# Charge neutrality of a polar III–V interface on silicon (001)

## Premises

**Student:** Silicon is neutral, gallium phosphide is neutral, and I join them atom by atom. I don't see how the interface can carry a charge.

**Lecturer:** It must carry one if it is abrupt and every bond is to hold two electrons. We will derive that charge, its field and the composition that removes it from four premises.

1. **Lattice.** The atoms fill the sites of one diamond lattice of cubic constant $a$, each bonded to four neighbours. The $z$ axis runs along [001], from the group IV substrate into the film. In the film, group III atoms occupy one sublattice and group V atoms the other. I will say Si, Ga and P, but what enters the count is their valences $Z=4$, 3 and 5, so it holds equally for germanium and for other III–V compounds on this lattice.
2. **Bonds.** Each atom has a core of charge $+Ze$, with $e>0$, and each bond holds two electrons. There are no free carriers or other charges. Unless we say otherwise, the two atoms of a bond share its electrons equally.
3. **Electrostatics.** The charge of each (001) atomic plane is spread uniformly over an infinite sheet. The polarisation induced by a field is described by one relative permittivity $\varepsilon$, that of the film.
4. **Boundary condition.** Deep in the substrate the field $E$ and the potential $\phi$ are zero.

**Student:** None of those premises makes (001) special. That has to come from the geometry.

**Lecturer:** The diamond lattice is a face-centred cubic lattice together with a copy shifted by $\tfrac a4(1,1,1)$. From an atom of the first sublattice the four bond vectors are

$$
\tfrac a4(1,1,1),\quad \tfrac a4(1,-1,-1),\quad \tfrac a4(-1,1,-1),\quad \tfrac a4(-1,-1,1). \tag{1}
$$

From an atom of the second they are reversed. They sum to zero, and two of them point up while two point down. The (001) planes are therefore equally spaced, by $s=a/4$, and belong alternately to the two sublattices. In the film they are alternately pure Ga and pure P, which is what we mean by a polar orientation.

A square of area $a^2$ in one plane contains two atoms: four corners, each counted as a quarter, and one face centre. Each atom sends two bonds to the next plane. The density of sites in a plane and the density of bonds between adjacent planes are thus

$$
n_s=\frac{2}{a^2},\qquad n_b=2n_s=\frac{4}{a^2}. \tag{2}
$$

Put plane $j$ at $z=js$. At the abrupt interface with Ga–Si bonds, the planes $j\le0$ are Si, the planes $j=1,3,5,\dots$ are Ga, and the planes $j=2,4,6,\dots$ are P.

## Counting the bonds

**Lecturer:** Divide each atom equally among its four bonds. A bond between atoms of valences $Z$ and $Z'$ then receives $(Z+Z')/4$ electrons and a core charge $e(Z+Z')/4$. When it holds the two electrons that premise 2 demands, its net charge is

$$
q_b=e\left(\frac{Z+Z'}{4}-2\right). \tag{3}
$$

| Bond | Electrons supplied | Charge when filled |
|---|---|---|
| Si–Si | $2$ | $0$ |
| Ga–P | $2$ | $0$ |
| Ga–Si | $7/4$ | $-e/4$ |
| P–Si | $9/4$ | $+e/4$ |

A III–IV bond is supplied with a quarter of an electron too few, so filling it makes it negative. A V–IV bond is supplied with a quarter too many, so reducing it to two electrons leaves it positive. At our interface the charged bonds are those between planes 0 and 1, and the sheet charge is

$$
\sigma=n_b\left(-\frac e4\right)=-\frac{e}{a^2}. \tag{4}
$$

If the film starts with a P plane, the same count gives $+e/a^2$.

**Student:** I cannot add a quarter of an electron to a bond.

**Lecturer:** You add whole electrons to an area. By Eq. (2) an area $a^2$ contains four Ga–Si bonds. They need eight electrons and are supplied with seven, so one electron is added per $a^2$.

## Checking with Gauss's law

**Student:** Your answer comes from cutting the cores into quarters. I would keep the atoms whole. Each one owns half of four electron pairs, so its charge is $(Z-4)e$: zero for Si, $-e$ for Ga and $+e$ for P. If I group the planes as (1, 2), (3, 4) and so on, each group is neutral and the interface has no charge. If I group them as (2, 3), (4, 5) and so on, plane 1 is left over and the interface has $-2e/a^2$. With yours, that makes three answers.

**Lecturer:** Then we should define the sheet charge through the field, which does not depend on any grouping. Take your atomic charges. If $\bar Z_j$ is the mean valence in plane $j$, that plane carries the charge $en_sq_j$ per unit area, with $q_j=\bar Z_j-4$. Define the running sum

$$
Q_j=\sum_{i\le j}q_i .
$$

Gauss's law says that $\varepsilon\varepsilon_0E$ jumps at each sheet by the charge of that sheet, where $\varepsilon_0$ is the vacuum permittivity and $E$ is the $z$ component of the field. Starting from zero in the substrate, the field between planes $j$ and $j+1$ is

$$
E_j=\frac{en_s}{\varepsilon\varepsilon_0}\,Q_j . \tag{5}
$$

Deep in the film this repeats every two planes. The two gaps in a period are equally wide, so the macroscopic field $\bar E$, the average over a period, is the mean of two successive values. The macroscopic sheet charge is $\varepsilon\varepsilon_0$ times the jump of the macroscopic field from substrate to film:

$$
\sigma=\varepsilon\varepsilon_0\bar E=en_s\,\frac{Q_j+Q_{j+1}}{2},\qquad j\text{ deep in the film}. \tag{6}
$$

At the abrupt interface $q_j=0$ for $j\le0$ and $q_j=(-1)^j$ for $j\ge1$. Hence $Q_j=-1$ for odd $j$ and $Q_j=0$ for even $j$ in the film. The field alternates between a negative value and zero, and its mean gives

$$
\sigma=-\frac{en_s}{2}=-\frac{e}{a^2},\qquad \bar E=-\frac{e}{\varepsilon\varepsilon_0a^2}, \tag{7}
$$

in agreement with Eq. (4).

**Student:** Then something is missing from both of my groupings.

**Lecturer:** Your groups are neutral, but they have dipole moments. A (Ga, P) pair of planes has the moment $en_ss$ per unit area and occupies a thickness $2s$, so a stack of them has the polarisation $P_z=+en_s/2$. A polarised stack has the bound charge $-P_z$ on its lower face, here $-en_s/2$. In your second grouping the pairs are reversed and the bound charge is $+en_s/2$. Add the leftover plane, $-en_s$, and you again have $-en_s/2$.

The count by bonds needs no such correction. Each Ga–P bond is neutral and has a dipole along its bond vector, and the four dipoles around an atom cancel because the vectors in Eq. (1) sum to zero.

## Unequal sharing and strain

**Student:** Equal sharing looks like the weak premise. If phosphorus pulls the electron pairs towards itself, the plane charges change, and the interface charge should change with them.

**Lecturer:** Allow for that. Let $t_j$ be the number of electrons per site that unequal sharing moves from plane $j$ to plane $j+1$ at zero macroscopic field; the part induced by the field is already in $\varepsilon$. Plane $j$ loses $t_j$ electrons upwards and gains $t_{j-1}$ from below, so

$$
q_j\to q_j+t_j-t_{j-1}.
$$

Deep in the silicon the bonds join like atoms and $t_j=0$. The running sum therefore telescopes:

$$
Q_j\to Q_j+t_j .
$$

Deep in the film all Ga–P bonds are equivalent. The transfer has some value $+t$ where P lies above Ga, and the value $-t$ where Ga lies above P. Thus $t_j+t_{j+1}=0$, and Eq. (6) is unchanged. The transfers in the bonds near the interface do not appear in Eq. (6) at all, so they may have any values. Unequal sharing leaves $\sigma$ as it was.

**Student:** You also gave both crystals one lattice constant. A mismatched film is strained.

**Lecturer:** Let the film adopt the in-plane lattice constant of the substrate and stretch or shrink uniformly along $z$. The density $n_s$ keeps its form, the two gaps in a period stay equal, and the Ga–P bonds stay equivalent. Those are the facts that the argument used, so $\sigma=-e/a^2$ still holds, with $a$ the in-plane constant. For the potentials that follow, we return to the cubic lattice and to equal sharing.

## Why a thick film cannot sustain this charge

**Student:** My first objection still stands. I started with neutral atoms, so the extra electrons must come from somewhere.

**Lecturer:** Give the film a second boundary. Take $N$ Ga–P bilayers, which fill planes 1 to $2N$ and have the thickness $d=2Ns=Na/2$, and continue above them with a second thick silicon crystal. The last plane of the film is P, so the upper interface consists of P–Si bonds. Its surplus is one electron per $a^2$, which is what the lower interface lacks. The whole stack is neutral, with $-e/a^2$ at the bottom of the film and $+e/a^2$ at the top, and the field vanishes in both silicon crystals.

Now integrate the field. Across one gap, Eq. (5) gives

$$
\phi_{j+1}=\phi_j-sE_j=\phi_j-V_0Q_j,\qquad V_0=\frac{en_ss}{\varepsilon\varepsilon_0}=\frac{e}{2\varepsilon\varepsilon_0a}. \tag{8}
$$

There are $N$ gaps with $Q_j=-1$, and the others have $Q_j=0$. The potential of the upper crystal therefore exceeds that of the lower one by

$$
\Delta\phi=NV_0=\frac{e\,d}{\varepsilon\varepsilon_0a^2}. \tag{9}
$$

**Student:** That is a charged capacitor. I see no contradiction in it.

**Lecturer:** Ask whether the electrons will stay where we put them. Assume that each thick silicon crystal has its bulk bands, with gap $E_g$, shifted rigidly by the electron's potential energy $-e\phi$. Moving an electron from the top of the valence band of the lower crystal to the bottom of the conduction band of the upper one changes the energy by $E_g-e\Delta\phi$. The opposite transfer changes it by $E_g+e\Delta\phi$. If the state with all bonds filled is to have the lowest energy, neither change may be negative. A necessary condition is thus

$$
e\,\lvert\Delta\phi\rvert\le E_g . \tag{10}
$$

Since Eq. (9) grows in proportion to $N$, abrupt interfaces violate this condition as soon as $N>E_g/(eV_0)$.

**Student:** Then let the electrons flow back until the field is gone.

**Lecturer:** That abandons premise 2. With the field gone, the lower interface is short of $1/a^2$ electrons per unit area, one for every two Ga atoms in plane 1, and its states are partly empty. To have both filled bonds and zero macroscopic field, we must change the core charges, which means changing the composition.

## The mixed layer

**Lecturer:** Change the mean valence of plane $j$ by $\Delta_j$, in a finite number of planes near the interface. Above those planes every $Q_j$ increases by the sum of the $\Delta_j$, so Eq. (6) becomes

$$
\sigma=en_s\left(-\frac12+\sum_j\Delta_j\right). \tag{11}
$$

The interface is neutral if and only if

$$
\sum_j\Delta_j=\frac12 . \tag{12}
$$

Suppose that a single plane is altered, by replacing a fraction $f$ of its atoms with atoms whose valence is higher by $\Delta Z$. Then $f\,\Delta Z=1/2$. Both Si in place of Ga and P in place of Si have $\Delta Z=1$, so either requires $f=1/2$. One mixed layer with half its sites substituted cancels the charge.

**Student:** So I swap half the Ga atoms of plane 1 with Si atoms of plane 0, and I am done.

**Lecturer:** That swap gives $\Delta_1=+1/2$ and $\Delta_0=-1/2$. The sum is zero and the charge is still $-e/a^2$. Any rearrangement of the same atoms among these planes conserves the total valence and so leaves Eq. (11) unchanged. Neutrality requires a net change of composition: one extra unit of core charge per $a^2$.

**Student:** But putting Si on Ga sites creates P–Si bonds to plane 2. You have removed some charged bonds and made others.

**Lecturer:** The new ones have the opposite sign, and both effects are needed. Let plane 1 contain a fraction $x$ of Si in place of Ga, and let plane 0 contain a fraction $y$ of P in place of Si. The mean valences are $\bar Z_0=4+y$ and $\bar Z_1=3+x$. Equation (3) is linear in the valences, and every atom has two bonds to each adjacent plane. The mean bond charge therefore follows from the mean valences, however the atoms are arranged within the planes.

| Bonds between planes | Sum of mean valences | Mean bond charge |
|---|---|---|
| $-1$ and $0$ | $8+y$ | $ey/4$ |
| $0$ and $1$ | $7+x+y$ | $e(x+y-1)/4$ |
| $1$ and $2$ | $8+x$ | $ex/4$ |

Add the last column and multiply by $n_b$:

$$
\sigma=\frac{e}{a^2}\,(2x+2y-1). \tag{13}
$$

This is Eq. (11) with $\Delta_0=y$ and $\Delta_1=x$, and it vanishes for $x+y=1/2$. Take $x=1/2$ and $y=0$. Half the bonds below the mixed plane are Ga–Si, and half the bonds above it are P–Si. Their numbers are equal, so the surplus of the one kind fills the other kind within the interface itself.

For a film that starts with a P plane, every $q_j$ of the abrupt interface changes sign, and the condition becomes $\sum_j\Delta_j=-1/2$. It is met by replacing half the first P plane with Si, or half the last Si plane with Ga.

## What distinguishes the neutral interfaces

**Student:** Equation (13) fixes the sum $x+y$. Are all the interfaces with $x+y=1/2$ then electrically the same?

**Lecturer:** They have the same macroscopic field, zero, but different potential steps. With $x+y=1/2$ the running sums are $Q_0=y$ and $Q_1=y+x-1=-1/2$. After that they alternate between $+1/2$ and $-1/2$. Starting from $\phi_0=0$, Eq. (8) gives

$$
\phi_1=-yV_0,\qquad \phi_2=\left(\tfrac12-y\right)V_0,\qquad \phi_3=-yV_0,
$$

and so on periodically. The potential is linear between planes, so its average in the film is the mean of $\phi_1$ and $\phi_2$:

$$
\bar\phi=\left(\tfrac14-y\right)V_0 . \tag{14}
$$

A mixed Ga plane, with $y=0$, gives the step $+V_0/4=e/(8\varepsilon\varepsilon_0a)$. A mixed Si plane, with $y=1/2$, gives $-V_0/4$. Two mixed planes with $x=y=1/4$ remove both the charge and the step. Unlike Eq. (13), these steps rest on equal sharing, because the transfers $t_j$ near the interface would enter Eq. (8) through $Q_j$.

The potential climbs by $V_0$ with every bilayer above the abrupt interface, but only zigzags about a constant level above the three neutral ones. The figure shows $\phi/V_0$ from Eq. (8) against $z/s$, with equal sharing and with the film starting at plane 1. The three zigzags have the same shape and differ in their means: $+V_0/4$ for the mixed Ga plane, zero for two mixed planes and $-V_0/4$ for the mixed Si plane.

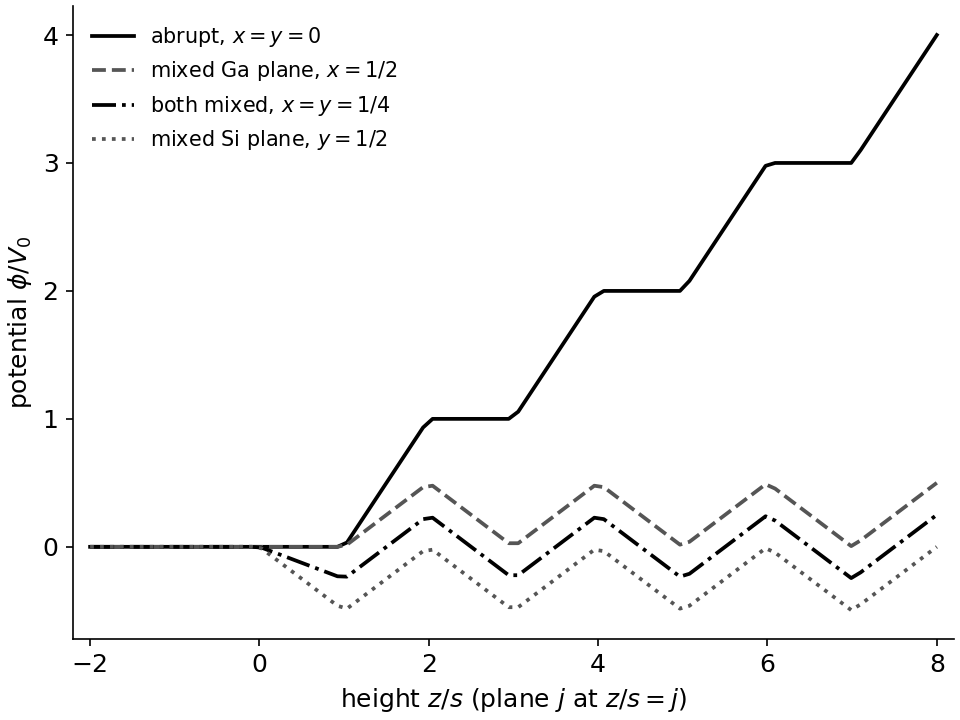

**Student:** Then how close to one half does the fraction have to be? A small error still leaves a field.

**Lecturer:** Return to the film between two silicon crystals. Replace a fraction $x$ of the Ga in plane 1 with Si, and the same fraction of the P in plane $2N$ with Si, so that the stack stays neutral. The $N$ gaps with odd $j$ now have $Q_j=x-1$. The $N-1$ gaps with even $j$ inside the film have $Q_j=x$. Summing Eq. (8),

$$
\Delta\phi=-V_0\left[N(x-1)+(N-1)x\right]=V_0\left[N-(2N-1)x\right]. \tag{15}
$$

At $x=0$ this is Eq. (9). At $x=1/2$ it is $V_0/2$ for every thickness, made up of one step $V_0/4$ at each interface. Inserting Eq. (15) into Eq. (10) confines the fraction to the interval

$$
\frac{N-g}{2N-1}\le x\le\frac{N+g}{2N-1},\qquad g=\frac{E_g}{eV_0}. \tag{16}
$$

Its width is $2g/(2N-1)$, and both ends tend to $1/2$ as $N$ grows. For a thick film with filled bonds and one such mixed plane at each interface, the half-and-half composition is forced.

## Numerical illustration: GaP on Si(001)

**Student:** Whether this matters for a thin film depends on how $eV_0$ compares with $E_g$, so I want numbers.

**Lecturer:** Take a model of GaP on Si(001) with Ga–Si bonds and an assumed common lattice constant of 0.54 nm. The results that follow are those of this model. We use two compiled values, both listed for 300 K: the static dielectric constant of GaP, 11.1 (Ioffe Institute), and the band gap of Si, 1.12 eV (Wing 2021). Let the film have 40 bilayers, so that it is 10.8 nm thick, and close it with silicon as before.

By Eq. (2), each plane has 6.86 × 10¹⁴ sites per cm², and the abrupt interface has 1.37 × 10¹⁵ Ga–Si bonds per cm². Filling them takes 3.43 × 10¹⁴ extra electrons per cm². By Eq. (7), the sheet charge is negative, with magnitude 0.549 C/m². The macroscopic field in the film is 5.59 V/nm and points towards the substrate.

Each bilayer adds a potential $V_0$ of 1.51 V, so $g$ is 0.742. Since $g<1$, a single bilayer with abrupt interfaces already violates Eq. (10). Across the whole film, Eq. (9) gives 60.4 V, which is 53.9 times $E_g/e$.

**Student:** And with the mixed layers?

**Lecturer:** Replace half the first Ga plane with Si, which is 3.43 × 10¹⁴ atoms per cm², and do the same to the last P plane. The sheet charges and the macroscopic field vanish. Each interface keeps a step of 0.377 V, and the potential across the film falls from 60.4 V to 0.755 V, which satisfies Eq. (10). For this film, Eq. (16) requires the Si fraction in the mixed planes to lie between 0.497 and 0.516.